# Inverse problem: exchange enhancement of a dirty metal from its specific heat

## The problem

A model film of a disordered, paramagnetic, nearly ferromagnetic metal has thickness $L$ = 2000 nm. All data below are made up for this exercise and rounded as data are. $C$ is the heat capacity per volume in zero field.

| $T$ (K) | $C/T$ (J m⁻³ K⁻²) |
|---|---|
| 0.2 | 862 |
| 0.4 | 854 |
| 0.7 | 850 |
| 1.0 | 848 |
| 1.4 | 848 |
| 1.8 | 854 |
| 2.3 | 864 |
| 3.0 | 889 |

Each $C/T$ has a standard error of 1 J m⁻³ K⁻². Further data:

- resistivity $\rho$ = 1.2 × 10⁻⁶ Ω m, standard error 2 %;
- calculated bare density of states, both spins together, $N$ = 1.2 × 10²³ eV⁻¹ cm⁻³, standard error 5 %;
- calculated Fermi speed $v_F$ = 2 × 10⁵ m/s, used to check the range of validity.

The errors are independent. Find the diffusion constant $D$, the Stoner enhancement $S$ and the mass enhancement, with their errors.

## Model

Spin is conserved, and $S$ and $D$ do not depend on temperature. For $ql<1$, with $l$ the mean free path, the bare susceptibility is diffusive. With time dependence $e^{-i\omega t}$,

$$\chi_0(q,\omega)=\chi_0(0)\,\frac{Dq^2}{Dq^2-i\omega},\qquad I\chi_0(0)=1-\frac1S ,$$

$$1-I\chi_0=\frac{Dq^2/S-i\omega}{Dq^2-i\omega}.$$

The thermal free energy per volume of Gaussian fluctuations in three spin directions is

$$f=3\int\!\frac{d^3q}{(2\pi)^3}\int_0^\infty\!\frac{\hbar\,d\omega}{\pi}\,n(\omega)\,\mathrm{Im}\ln(1-I\chi_0),\qquad n=\frac{1}{e^{\hbar\omega/k_BT}-1}.$$

The phase follows from the ratio above:

$$\mathrm{Im}\ln(1-I\chi_0)=\arctan\frac{\omega}{Dq^2}-\arctan\frac{S\omega}{Dq^2}.$$

### The wave-vector integral

Put $x=ql$ and $u=S\omega l^2/D$. The enhanced term needs $l^{-3}g(u)$ with

$$g(u)=\int_0^1 x^2\arctan\frac{u}{x^2}\,dx .$$

Split off the linear term $u$ and extend the remainder to infinity. Scaling $x$ by $\sqrt u$ and integrating by parts gives

$$\int_0^\infty x^2\left[\arctan\frac{u}{x^2}-\frac{u}{x^2}\right]dx=-\frac{2u^{3/2}}{3}\int_0^\infty\frac{dz}{1+z^4}=-\frac{\pi}{3\sqrt2}\,u^{3/2}.$$

Taking back the part beyond $x=1$ adds $u^3/9$, so for small $u$

$$g(u)=u-\frac{\pi}{3\sqrt2}\,u^{3/2}+\frac{u^3}{9}+O(u^5).$$

The bare term is the same with $S\to1$.

### Why the logarithm is gone

In a clean metal the phase contains a term proportional to $(\omega/q)^3$. With the weight $q^2$ it gives $\omega^3\int dq/q$, cut off below at $q\sim S\omega/v_F$. This produces $\omega^3\ln\omega$, hence $T^3\ln T$ in $C$. Here the ballistic region ends at $q=1/l$ instead. The logarithm then no longer depends on temperature, and the term becomes a plain $T^3$. Below $1/l$ diffusion supplies $\omega^{3/2}$.

### The fitting law

Use $\int_0^\infty n\,\omega^{3/2}d\omega=\Gamma(\tfrac52)\zeta(\tfrac52)(k_BT/\hbar)^{5/2}$ and $C=-T\,\partial^2f/\partial T^2$. The $\omega^{3/2}$ term raises $f$ by an amount proportional to $T^{5/2}$, so it lowers $C$:

$$\frac CT=\gamma-B\sqrt T+\beta T^2,$$

$$B=\kappa\,(S^{3/2}-1)\,k_B\left(\frac{k_B}{\hbar D}\right)^{3/2},\qquad \kappa=\frac{15\,\Gamma(5/2)\,\zeta(5/2)}{8\sqrt2\,\pi^2}.$$

The numerical factor is $\kappa$ = 0.240. For $q>1/l$ the phase is taken as regular at $\omega=0$. It is odd in $\omega$, so its first two terms enter $\gamma$ and $\beta$. The coefficient $\beta$ also holds the Debye lattice term and the $u^3$ term. Thus $B$ isolates the diffusive fluctuations.

## Inference

**Step 1: fit.** Let row $i$ of the matrix $X$ be $(1,-\sqrt{T_i},T_i^2)$, with $T$ in kelvin, and let $y$ hold the values of $C/T$. Least squares with equal errors $\sigma$ gives

$$(\gamma,B,\beta)^T=(X^TX)^{-1}X^Ty,\qquad \mathrm{cov}=\sigma^2(X^TX)^{-1}.$$

The results are

- $\gamma$ = 879.5 ± 1.6 J m⁻³ K⁻²;
- $B$ = 41.0 ± 2.1 J m⁻³ K⁻⁵ᐟ²;
- $\beta$ = 8.92 ± 0.29 J m⁻³ K⁻⁴.

The sum of squared residuals over $\sigma^2$ is 2.6, below the 5 degrees of freedom.

The fit with the $\sqrt T$ term follows the measured $C/T$ over the whole range, whereas a least-squares fit of $\gamma+\beta T^2$ alone to the same data does not. The figure shows both against $T$, each with its own fitted coefficients. The full law has a minimum near 1.1 K and rises again on cooling, as the data do, while the curve with $B=0$ can only fall towards low temperature.

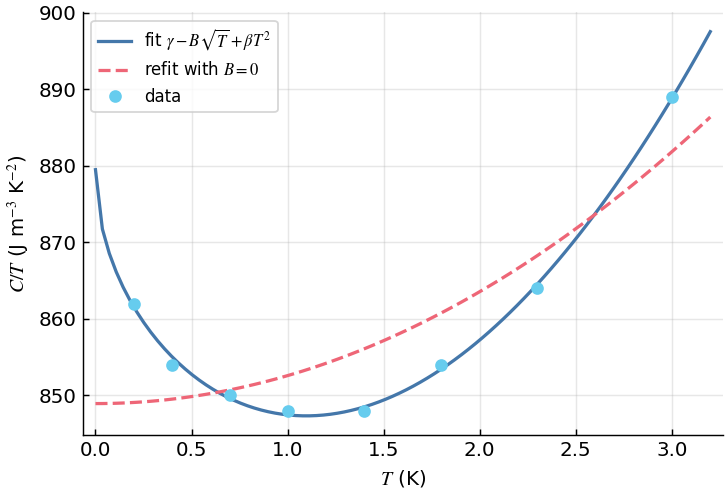

**Step 2: diffusion constant.** The Einstein relation $1/\rho=e^2ND$ gives $D$ = 0.433 cm²/s.

**Step 3: Stoner enhancement.** Inverting the formula for $B$,

$$S=\left[1+\frac{B}{\kappa k_B}\left(\frac{\hbar D}{k_B}\right)^{3/2}\right]^{2/3},$$

which gives $S$ = 17.9.

**Step 4: mass enhancement.** The bare coefficient $\gamma_0=\pi^2k_B^2N/3$ is 470 J m⁻³ K⁻², so $m^*/m=\gamma/\gamma_0$ = 1.87. This ratio includes every contribution to the linear term.

**Step 5: range check.** From $D=v_Fl/3$, $l$ = 0.650 nm. At the highest temperature $Sk_BTl^2/\hbar D$ = 0.068, below one tenth, as the expansion in small $u$ requires. At the lowest temperature $\sqrt{\hbar D/k_BT}$ = 41 nm, less than a tenth of $L$, which supports the three-dimensional integral over $q$.

## How the errors carry through

Write $\epsilon_a$ for the relative standard error of $a$. The Einstein relation gives

$$\epsilon_D^2=\epsilon_\rho^2+\epsilon_N^2 .$$

Differentiating the formula for $S$,

$$\frac{dS}{S}=\left(1-S^{-3/2}\right)\left[\frac23\frac{dB}{B}+\frac{dD}{D}\right],$$

and since $B$ and $D$ come from independent data,

$$\epsilon_S=\left(1-S^{-3/2}\right)\sqrt{\tfrac49\epsilon_B^2+\epsilon_\rho^2+\epsilon_N^2}.$$

For the mass ratio, $\epsilon_{m^*/m}^2=\epsilon_\gamma^2+\epsilon_N^2$.

The errors of $S$ and $D$ are correlated. The spin diffusion constant $D_s=D/S$, which sets the relaxation rate $D_sq^2$ of the enhanced fluctuations, obeys

$$\frac{dD_s}{D_s}=S^{-3/2}\frac{dD}{D}-\frac23\left(1-S^{-3/2}\right)\frac{dB}{B}.$$

The error of $D$ enters with the small weight $S^{-3/2}$ = 0.013. The specific heat therefore fixes $D_s$ more tightly than $S$.

| Quantity | Value | Standard error |
|---|---|---|
| $D$ (cm²/s) | 0.433 | 0.023 |
| $S$ | 17.9 | 1.1 |
| $m^*/m$ | 1.87 | 0.094 |
| $D_s$ (cm²/s) | 0.0242 | 8.1 × 10⁻⁴ |

The relative error is 6.3 % for $S$ and 3.3 % for $D_s$.